## Appendix A. Gap ratio and specific-heat jump for an anisotropic gap in weak coupling

### A.1 Premises and conventions

The ratio of the zero-temperature gap to the transition temperature $T_c$, and the jump of the specific heat at $T_c$, follow from five premises.

**1. Normal state.** The electrons occupy one spin-degenerate band in a uniform system of volume $\mathcal V$, without impurities or magnetic field. The band energy $\xi_{\mathbf k}=\xi_{-\mathbf k}$ is measured from the chemical potential. In the shell $|\xi|<\epsilon_c$ the density of states per spin and per unit volume is a constant $N_0$, and sums over the shell take the form

$$
\frac{1}{\mathcal V}\sum_{\mathbf k}X=N_0\int_{-\epsilon_c}^{\epsilon_c}d\xi\,\langle X\rangle,
\qquad
\langle X\rangle=\frac{\oint dS\,X/v_F}{\oint dS/v_F}.
\tag{A1}
$$

Here $dS$ is an element of the Fermi surface and $v_F$ is the local Fermi speed. Angular brackets denote this Fermi-surface average, and an overbar denotes a thermal average.

**2. Interaction.** Pairs of zero total momentum attract each other with a strength $g>0$ in one pairing channel:

$$
H=\sum_{\mathbf k\sigma}\xi_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}-\frac{g}{\mathcal V}\sum_\alpha B_\alpha^\dagger B_\alpha,
\qquad
B_\alpha=\sum_{\mathbf k}\eta_\alpha^*(\mathbf k)\,c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}.
\tag{A2}
$$

The basis functions $\eta_\alpha$ of the channel are bounded, independent of $\xi$ inside the shell and zero outside it. They are orthonormal, $\langle\eta_\alpha^*\eta_{\alpha'}\rangle=\delta_{\alpha\alpha'}$, and share one parity. Even functions describe singlet pairs, and odd functions describe triplet pairs with zero spin projection on the quantization axis.

**3. Mean field.** Terms of second order in the fluctuations $B_\alpha-\overline{B_\alpha}$ are dropped. The gap function is defined by

$$
\Delta_{\mathbf k}=\sum_\alpha\Delta_\alpha\eta_\alpha(\mathbf k),
\qquad
\Delta_\alpha=\frac{g}{\mathcal V}\,\overline{B_\alpha}.
\tag{A3}
$$

**4. Fixed shape.** The gap function is a real amplitude times a combination $f$ of the $\eta_\alpha$ that is independent of temperature:

$$
\Delta_{\mathbf k}=\Delta(T)\,f(\mathbf k),\qquad \langle|f|^2\rangle=1.
\tag{A4}
$$

The shape obeys $\langle\chi^*f\,G(|f|)\rangle=0$ for every combination $\chi$ of the $\eta_\alpha$ orthogonal to $f$ and every function $G$ for which the average exists. A channel with a single basis function has no such $\chi$ and meets this condition automatically.

**5. Weak coupling.** The results are taken in the limit $\lambda=N_0g\to0$, in which $k_BT_c/\epsilon_c$ and $\Delta/\epsilon_c$ tend to zero.

With the normalization (A4), $\Delta$ is the root-mean-square gap on the Fermi surface. The maximum gap is $\Delta f_{\max}$, where $f_{\max}$ is the largest value of $|f|$. Two averages of the shape enter the results:

$$
L=\langle|f|^2\ln|f|\rangle,\qquad Q=\langle|f|^4\rangle.
\tag{A5}
$$

Both are finite for a gap with nodes, because $|f|^2\ln|f|\to0$ as $f\to0$. We write $\beta=1/k_BT$, $\gamma_E$ for Euler's constant and $\gamma$ for the Sommerfeld coefficient. Thermodynamic quantities are given per unit volume at fixed chemical potential.

### A.2 The grand potential

By premise 3, the product $B_\alpha^\dagger B_\alpha$ is replaced by $\overline{B_\alpha}B_\alpha^\dagger+\overline{B_\alpha}^{\,*}B_\alpha-|\overline{B_\alpha}|^2$. Orthonormality gives $\sum_\alpha|\Delta_\alpha|^2=\langle|\Delta_{\mathbf k}|^2\rangle$. In terms of the spinor $\Psi_{\mathbf k}=(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})^T$, the Hamiltonian becomes

$$
H_{\rm MF}=\sum_{\mathbf k}\Psi_{\mathbf k}^\dagger
\begin{pmatrix}\xi_{\mathbf k}&-\Delta_{\mathbf k}\\-\Delta_{\mathbf k}^*&-\xi_{\mathbf k}\end{pmatrix}
\Psi_{\mathbf k}+\sum_{\mathbf k}\xi_{\mathbf k}+\frac{\mathcal V}{g}\langle|\Delta_{\mathbf k}|^2\rangle.
\tag{A6}
$$

The term $\sum_{\mathbf k}\xi_{\mathbf k}$ comes from anticommuting the spin-down operators. The matrix has zero trace and determinant $-\xi_{\mathbf k}^2-|\Delta_{\mathbf k}|^2$, so its eigenvalues are $\pm E_{\mathbf k}$ with

$$
E_{\mathbf k}=\sqrt{\xi_{\mathbf k}^2+|\Delta_{\mathbf k}|^2}.
$$

Each $\mathbf k$ therefore carries two independent fermion modes, which contribute to the partition function the factor

$$
(1+e^{-\beta E_{\mathbf k}})(1+e^{\beta E_{\mathbf k}})=4\cosh^2(\beta E_{\mathbf k}/2).
$$

We take $-k_BT$ times the logarithm of the partition function and subtract its value for $\Delta_{\mathbf k}=0$. The states outside the shell and the term $\sum_{\mathbf k}\xi_{\mathbf k}$ cancel in this difference. The remaining integrand is even in $\xi$, so (A1) gives the grand potential relative to the normal state as

$$
\delta\Omega=\frac{\langle|\Delta_{\mathbf k}|^2\rangle}{g}-N_0\big\langle W(|\Delta_{\mathbf k}|^2,T)\big\rangle,
\tag{A7}
$$

$$
W(y,T)=\frac{4}{\beta}\int_0^{\epsilon_c}d\xi\,\ln\frac{\cosh\big(\tfrac12\beta\sqrt{\xi^2+y}\big)}{\cosh\big(\tfrac12\beta\xi\big)}.
$$

Differentiating under the integral sign defines the kernel

$$
K(y,T)=\frac{\partial W}{\partial y}=\int_0^{\epsilon_c}d\xi\,\frac{\tanh\big(\tfrac12\beta\sqrt{\xi^2+y}\big)}{\sqrt{\xi^2+y}}.
\tag{A8}
$$

For $z>0$, $\tanh z$ increases and $(\tanh z)/z$ decreases. Hence $K$ decreases strictly with both $T$ and $y$, and $W$ is a strictly concave function of $y$.

### A.3 The gap equation

The derivative of the grand potential with respect to a parameter is the thermal average of the derivative of the Hamiltonian. From (A6), $\partial\,\delta\Omega/\partial\Delta_\alpha^*=\Delta_\alpha/g-\overline{B_\alpha}/\mathcal V$. The self-consistency condition (A3) is thus the condition that $\delta\Omega$ be stationary.

Consider first a change of shape, $\Delta_{\mathbf k}=\Delta f+\kappa\chi$, with $\chi$ orthogonal to $f$ and $\kappa$ a small complex number. The first term of (A7) has no part linear in $\kappa$. The second term changes at linear order by

$$
-2N_0\Delta\,\mathrm{Re}\Big[\kappa^*\big\langle\chi^*f\,K(\Delta^2|f|^2,T)\big\rangle\Big],
$$

which vanishes by premise 4. The overall phase of the gap does not appear in (A7), so the amplitude is the remaining variable. Inserting (A4) and differentiating gives

$$
\frac{\partial\,\delta\Omega}{\partial(\Delta^2)}=N_0\left[\frac1\lambda-\big\langle|f|^2K(\Delta^2|f|^2,T)\big\rangle\right].
\tag{A9}
$$

A nonzero stationary amplitude therefore satisfies the gap equation

$$
\frac1\lambda=\left\langle|f|^2\int_0^{\epsilon_c}d\xi\,\frac{\tanh(\beta E/2)}{E}\right\rangle,
\qquad E=\sqrt{\xi^2+\Delta^2|f|^2}.
\tag{A10}
$$

The function $K(0,T)$ falls monotonically from infinity at $T\to0$ to zero at $T\to\infty$, so there is one temperature $T_c$ at which $K(0,T_c)=1/\lambda$. The bracket in (A9) equals $1/\lambda-K(0,T)$ at $\Delta=0$ and rises monotonically to $1/\lambda$ as $\Delta\to\infty$. Above $T_c$ it is positive for all $\Delta$, and the minimum of $\delta\Omega$ is the normal state. Below $T_c$ it has one zero, which is the minimum of $\delta\Omega$ for the given shape. This zero tends to $\Delta=0$ as $T\to T_c$, so the transition is continuous.

### A.4 The transition temperature

In $K(0,T)$ we substitute $u=\beta\xi/2$, write $U=\beta\epsilon_c/2$ and integrate by parts:

$$
K(0,T)=\int_0^U\frac{\tanh u}{u}\,du=\tanh U\,\ln U-\int_0^U\frac{\ln u}{\cosh^2u}\,du.
$$

By premise 5, $U\to\infty$. Then $\tanh U\to1$, and the last integral tends to the definite integral

$$
\int_0^\infty\frac{\ln u}{\cosh^2u}\,du=\ln\frac\pi4-\gamma_E.
$$

Collecting the logarithms gives

$$
K(0,T)=\ln\frac{2e^{\gamma_E}\epsilon_c}{\pi k_BT}.
\tag{A11}
$$

The condition $K(0,T_c)=1/\lambda$ now yields

$$
k_BT_c=\frac{2e^{\gamma_E}}{\pi}\,\epsilon_c\,e^{-1/\lambda}.
\tag{A12}
$$

The shape has dropped out, because the linearized gap equation contains it through $\langle|f|^2\rangle=1$. Equation (A12) also confirms that $k_BT_c/\epsilon_c\to0$ as $\lambda\to0$.

### A.5 The gap at zero temperature

At $T=0$ the hyperbolic tangent in (A10) equals one. With $\Delta_0=\Delta(0)$, the energy integral gives

$$
\frac1\lambda=\left\langle|f|^2\,\mathrm{arsinh}\frac{\epsilon_c}{\Delta_0|f|}\right\rangle.
\tag{A13}
$$

To take the weak-coupling limit we use the identity

$$
\mathrm{arsinh}\,z=\ln2z+\ln\frac{1+\sqrt{1+z^{-2}}}{2},\qquad z>0.
$$

The last term lies between $0$ and $1/(4z^2)$, since $\sqrt{1+a}\le1+a/2$ and $\ln(1+a)\le a$ for $a\ge0$. We set $z=\epsilon_c/(\Delta_0|f|)$, multiply by $|f|^2$ and average. With the definitions (A5), equation (A13) becomes

$$
\frac1\lambda=\ln\frac{2\epsilon_c}{\Delta_0}-L+r,
\qquad
0\le r\le\frac{Q\Delta_0^2}{4\epsilon_c^2}.
\tag{A14}
$$

This bound on the remainder $r$ holds with or without nodes. Solving for the amplitude gives $\Delta_0=2\epsilon_c\exp(-1/\lambda-L+r)$. The remainder vanishes under premise 5, which leaves

$$
\Delta_0=2\epsilon_c\,e^{-1/\lambda}\,e^{-L}.
\tag{A15}
$$

The cutoff and the coupling constant cancel in the ratio of (A15) to (A12). The root-mean-square gap and the maximum gap $\Delta_{\max}=\Delta_0f_{\max}$ therefore obey

$$
\boxed{\;\frac{\Delta_0}{k_BT_c}=\pi e^{-\gamma_E}\exp\big(-\langle|f|^2\ln|f|\rangle\big),
\qquad
\frac{\Delta_{\max}}{k_BT_c}=f_{\max}\,\frac{\Delta_0}{k_BT_c}\;}
\tag{A16}
$$

For $|f|=1$ both ratios reduce to the isotropic value $\pi e^{-\gamma_E}$ = 1.764.

### A.6 The specific-heat jump

The jump is fixed by $\delta\Omega$ to order $\Delta^4$, which requires $K$ to first order in $y$. The partial-fraction expansion of the hyperbolic tangent reads

$$
\frac{\tanh(\beta E/2)}{E}=\frac4\beta\sum_{n=0}^\infty\frac{1}{\epsilon_n^2+E^2},
\qquad
\epsilon_n=\frac{(2n+1)\pi}{\beta}.
$$

With $E^2=\xi^2+y$, each term can be expanded in a geometric series that converges for $y<(\pi k_BT)^2$:

$$
\frac{1}{\epsilon_n^2+\xi^2+y}=\frac{1}{\epsilon_n^2+\xi^2}-\frac{y}{(\epsilon_n^2+\xi^2)^2}+O(y^2).
$$

The convergence condition is met on the whole Fermi surface near $T_c$, because $f$ is bounded and $\Delta\to0$. It follows that $K(y,T)=K(0,T)-b(T)\,y+O(y^2)$. The energy integral in $b$ converges at large $\xi$, so premise 5 allows its upper limit to be sent to infinity:

$$
b(T)=\frac4\beta\sum_{n=0}^\infty\int_0^\infty\frac{d\xi}{(\epsilon_n^2+\xi^2)^2}
=\frac\pi\beta\sum_{n=0}^\infty\frac1{\epsilon_n^3}
=\frac{7\zeta(3)}{8\pi^2(k_BT)^2}.
\tag{A17}
$$

The second equality uses the value $\pi/(4\epsilon_n^3)$ of the integral. The third uses $\sum_{n\ge0}(2n+1)^{-3}=\tfrac78\zeta(3)$, which results from removing the even terms from the series for the Riemann function $\zeta(3)$.

Equations (A11) and (A12) give $1/\lambda-K(0,T)=\ln(T/T_c)$. In (A9), the term $-b\,y$ with $y=\Delta^2|f|^2$ is multiplied by a further factor $|f|^2$, and its average produces $Q$. Integrating (A9) over $\Delta^2$ from the normal state, where $\delta\Omega=0$, gives the Landau expansion

$$
\delta\Omega=N_0\left[\Delta^2\ln\frac{T}{T_c}+\frac12\,b(T)\,Q\,\Delta^4+O(\Delta^6)\right].
\tag{A18}
$$

Let $t=1-T/T_c$ and $b_c=b(T_c)$, so that $\ln(T/T_c)=-t+O(t^2)$. For small positive $t$ the minimum of (A18) lies at

$$
\Delta^2=\frac{t}{b_cQ}+O(t^2)=\frac{8\pi^2(k_BT_c)^2}{7\zeta(3)\,Q}\,t+O(t^2),
$$

and its value there is

$$
\delta\Omega=-\frac{N_0t^2}{2b_cQ}+O(t^3).
$$

Since $\partial/\partial T=-T_c^{-1}\partial/\partial t$, the entropy relative to the normal state is

$$
\delta S=-\frac{\partial\,\delta\Omega}{\partial T}=-\frac{N_0t}{b_cQT_c}+O(t^2).
$$

It vanishes at $T_c$, so there is no latent heat. Its slope gives the jump $\Delta C=C_s-C_n$ between the superconducting and normal specific heats as $T\to T_c$ from below:

$$
\Delta C=T_c\,\frac{\partial\,\delta S}{\partial T}\bigg|_{T_c}=\frac{N_0}{b_cQT_c}=\frac{8\pi^2N_0k_B^2T_c}{7\zeta(3)\,Q}.
\tag{A19}
$$

The normal-state specific heat follows from the Fermi function $n_F=1/(e^{\beta\xi}+1)$ with both spins counted. With $z=\beta\xi$ and $\beta\epsilon_c\to\infty$,

$$
C_n=2N_0\int_{-\infty}^\infty d\xi\,\xi\,\frac{\partial n_F}{\partial T}
=2N_0k_B^2T\int_{-\infty}^\infty\frac{z^2\,dz}{4\cosh^2(z/2)}.
$$

The last integral equals $\pi^2/3$, so that

$$
C_n=\gamma T,\qquad\gamma=\frac{2\pi^2}{3}N_0k_B^2.
\tag{A20}
$$

Dividing (A19) by $\gamma T_c$ removes the density of states:

$$
\boxed{\;\frac{\Delta C}{\gamma T_c}=\frac{12}{7\zeta(3)}\,\frac{1}{\langle|f|^4\rangle}\;}
\tag{A21}
$$

For $|f|=1$ this is the isotropic value $12/[7\zeta(3)]$ = 1.426. Equations (A16) and (A21) hold under premises 1 to 5. Both depend on the shape through $|f|$, so two gaps that differ in phase but have the same modulus give the same ratios.

### A.7 Bounds for an arbitrary shape

Put $w=|f|^2$, so that $\langle w\rangle=1$, $2L=\langle w\ln w\rangle$ and $Q=\langle w^2\rangle$. Averaging the inequality $w\ln w\ge w-1$ gives $L\ge0$. Because $w$ is non-negative with unit mean, it can serve as a probability weight, and Jensen's inequality for the concave logarithm gives $\langle w\ln w\rangle\le\ln\langle w^2\rangle$. Finally, $w\le f_{\max}^2$ implies $Q\le f_{\max}^2$. The three steps combine into

$$
0\le L\le\tfrac12\ln Q\le\ln f_{\max}.
\tag{A22}
$$

Inserting this chain in (A16) and (A21) gives

$$
\frac{\Delta_0}{k_BT_c}\le\pi e^{-\gamma_E}\le\frac{\Delta_{\max}}{k_BT_c},
\qquad
\frac{\Delta C}{\gamma T_c}\le\frac{12}{7\zeta(3)}.
$$

Under the stated premises, anisotropy can neither raise the root-mean-square gap ratio or the normalized jump above its isotropic value, nor lower the maximum-gap ratio below its isotropic value.

### A.8 Evaluation of the averages

Both averages follow from the moment function $M(s)=\langle|f|^{2s}\rangle$. Since $M(1)=1$,

$$
Q=M(2),\qquad L=\frac12\,\frac{d\ln M}{ds}\bigg|_{s=1}.
$$

On a spherical Fermi surface with constant $v_F$, let $\theta$ and $\phi$ be the polar and azimuthal angles and let $x=\cos\theta$. For a shape with $|f|^2=A\,x^{2p}(1-x^2)^q$, the average reduces to an integral over $0\le x\le1$. The substitution $x^2\to x$ turns it into Euler's beta function $\mathrm B$:

$$
M(s)=\frac{A^s}{2}\,\mathrm B\big(ps+\tfrac12,\;qs+1\big).
\tag{A23}
$$

The condition $M(1)=1$ fixes $A$. Writing $\mathrm B(a,a')=\Gamma(a)\Gamma(a')/\Gamma(a+a')$ and taking the logarithmic derivative gives

$$
L=\tfrac12\Big[\ln A+p\,\psi\big(p+\tfrac12\big)+q\,\psi(q+1)-(p+q)\,\psi\big(p+q+\tfrac32\big)\Big].
\tag{A24}
$$

The required values of the digamma function $\psi=\Gamma'/\Gamma$ follow from $\psi(1)=-\gamma_E$, $\psi(\tfrac12)=-\gamma_E-2\ln2$ and $\psi(z+1)=\psi(z)+1/z$. Each of the next three shapes is taken as the single basis function of its channel, so premise 4 holds.

**Polar state.** Here $f=\sqrt3\cos\theta$, with $p=1$, $q=0$ and $A=3$. Equation (A23) gives $Q=9/5$. Equation (A24) gives $L=\tfrac12[\ln3+\psi(\tfrac32)-\psi(\tfrac52)]=\tfrac12\ln3-\tfrac13$.

**Axial state.** Here $f=\sqrt{3/2}\,\sin\theta\,e^{i\phi}$, with $p=0$, $q=1$ and $A=3/2$. The same equations give $Q=6/5$ and $L=\tfrac12[\ln\tfrac32+\psi(2)-\psi(\tfrac52)]=\tfrac12\ln6-\tfrac56$.

**Two-dimensional d-wave state.** On a circular Fermi line with constant $v_F$, the shape is $f=\sqrt2\cos2\phi$. The average over $\phi$ is again a beta integral:

$$
M(s)=\frac{2^s\,\Gamma(s+\tfrac12)}{\sqrt\pi\,\Gamma(s+1)}.
$$

It gives $Q=3/2$ and $L=\tfrac12[\ln2+\psi(\tfrac32)-\psi(2)]=\tfrac12(1-\ln2)$.

Inserting these averages in (A16) and (A21) gives the following ratios.

| State | $f_{\max}^2$ | $f_{\max}e^{-L}$ | $Q$ | $\Delta_0/k_BT_c$ | $\Delta_{\max}/k_BT_c$ | $\Delta C/\gamma T_c$ |
|---|---|---|---|---|---|---|
| Isotropic | $1$ | $1$ | $1$ | 1.76 | 1.76 | 1.43 |
| Axial | $3/2$ | $\tfrac12e^{5/6}$ | $6/5$ | 1.66 | 2.03 | 1.19 |
| Two-dimensional d-wave | $2$ | $2e^{-1/2}$ | $3/2$ | 1.51 | 2.14 | 0.951 |
| Polar | $3$ | $e^{1/3}$ | $9/5$ | 1.42 | 2.46 | 0.792 |

### A.9 Illustration: the hybrid gap on a spherical Fermi surface

Take a spherical Fermi surface with constant $v_F$ and a channel spanned by the two even functions

$$
\eta_\pm=\sqrt{\tfrac{15}{2}}\;\hat k_z(\hat k_x\pm i\hat k_y)=\sqrt{\tfrac{15}{2}}\,\cos\theta\sin\theta\,e^{\pm i\phi},
$$

where $\hat{\mathbf k}$ is the unit vector along $\mathbf k$. They are normalized because $\int_0^1x^2(1-x^2)\,dx=2/15$, and orthogonal because $e^{2i\phi}$ averages to zero. The hybrid gap is $f=\eta_+$. It has a line node on the equator and point nodes at the poles, and it reaches $f_{\max}^2=15/8$ at $\theta=\pi/4$ and $3\pi/4$.

The modulus $|\eta_+|$ is independent of $\phi$, so $\langle\eta_-^*\eta_+G(|\eta_+|)\rangle$ vanishes in the azimuthal integration and premise 4 holds. To compare this shape with the others in the channel, write a general gap as $\Delta(a_+\eta_++a_-\eta_-)$ with $|a_+|^2+|a_-|^2=1$. Then

$$
|\Delta_{\mathbf k}|^2=\Delta^2|\eta_+|^2\big[1+2|a_+a_-|\cos(2\phi+\phi_0)\big],
$$

where $\phi_0$ is the relative phase of the two coefficients. The azimuthal mean of this expression is independent of $a_\pm$, and so is the first term of (A7). Since $W$ is strictly concave, Jensen's inequality makes the azimuthal mean of $W$ largest when $|\Delta_{\mathbf k}|^2$ is independent of $\phi$, that is, when $a_+a_-=0$. The hybrid gap and its degenerate partner $\eta_-$ therefore minimize $\delta\Omega$ within the channel at every temperature below $T_c$.

For this shape $p=q=1$ and $A=15/2$. Equations (A23) and (A24) give

$$
Q=\frac12\left(\frac{15}{2}\right)^2\mathrm B\big(\tfrac52,3\big)=\frac{10}{7},
$$

$$
L=\tfrac12\Big[\ln\tfrac{15}{2}+\psi\big(\tfrac32\big)+\psi(2)-2\psi\big(\tfrac72\big)\Big]=\frac12\ln30-\frac{47}{30}.
$$

The values $L$ = 0.134, $\tfrac12\ln Q$ = 0.178 and $\ln f_{\max}$ = 0.314 are ordered as (A22) requires. Equations (A16) and (A21) then give:

- root-mean-square gap: $\Delta_0/k_BT_c=(\pi/\sqrt{30})\,e^{47/30-\gamma_E}$ = 1.543;
- maximum gap: $\Delta_{\max}/k_BT_c=(\pi/4)\,e^{47/30-\gamma_E}$ = 2.113;
- specific-heat jump: $\Delta C/\gamma T_c=6/[5\zeta(3)]$ = 0.998.

The maximum-gap ratio and the jump both lie between those of the axial and the two-dimensional d-wave states.

The maximum-gap ratio stays above the isotropic value 1.764 and the root-mean-square ratio below it, while the jump stays below 1.426, as (A22) requires. The curves show (A16) and (A21) for the shapes $|f|^2=A\,|\cos\theta|^{2p}\sin^2\theta$, with $q=1$ held fixed and $p$ varied continuously through the axial state at $p=0$ and the hybrid gap at $p=1$. At larger $p$ the gap is concentrated on a smaller part of the Fermi surface, and all three ratios move further from their isotropic values.

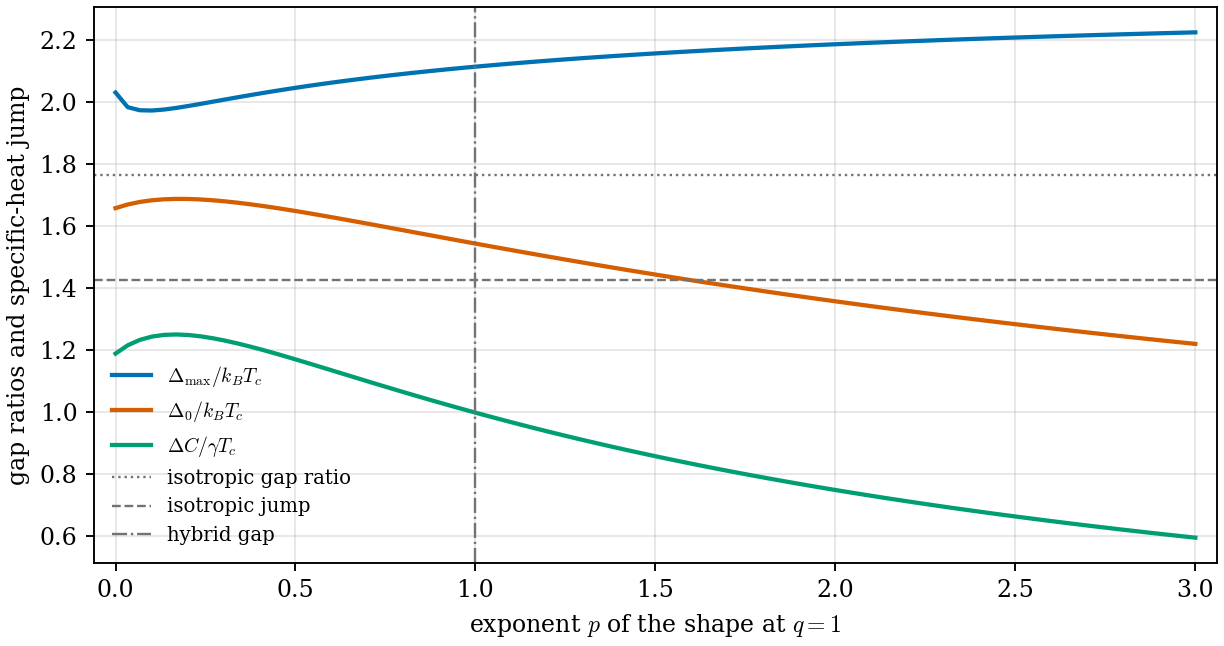

To set the scales, consider a model metal with the assumed parameters $\lambda$ = 0.2, $\epsilon_c$ = 20 meV and $N_0$ = 10²² eV⁻¹ cm⁻³. Equation (A12) gives $T_c$ = 1.77 K. Equation (A15) gives $\Delta_0$ = 0.236 meV, and hence $\Delta_{\max}$ = 0.323 meV.

For these parameters the bound on the remainder in (A14) is 5.0 × 10⁻⁵. Solving $K(0,T_c)=1/\lambda$ and (A13) numerically at the finite cutoff gives $\Delta_{\max}/k_BT_c$ = 2.11264, against 2.11253 from (A16), a relative difference of 5.0 × 10⁻⁵.

By (A20), the Sommerfeld coefficient of the model is $\gamma$ = 78.3 J m⁻³ K⁻², and its normal-state specific heat at $T_c$ is 138.8 J m⁻³ K⁻¹. By (A19), the specific heat rises on entering the hybrid state by $\Delta C$ = 138.6 J m⁻³ K⁻¹, to 277.4 J m⁻³ K⁻¹.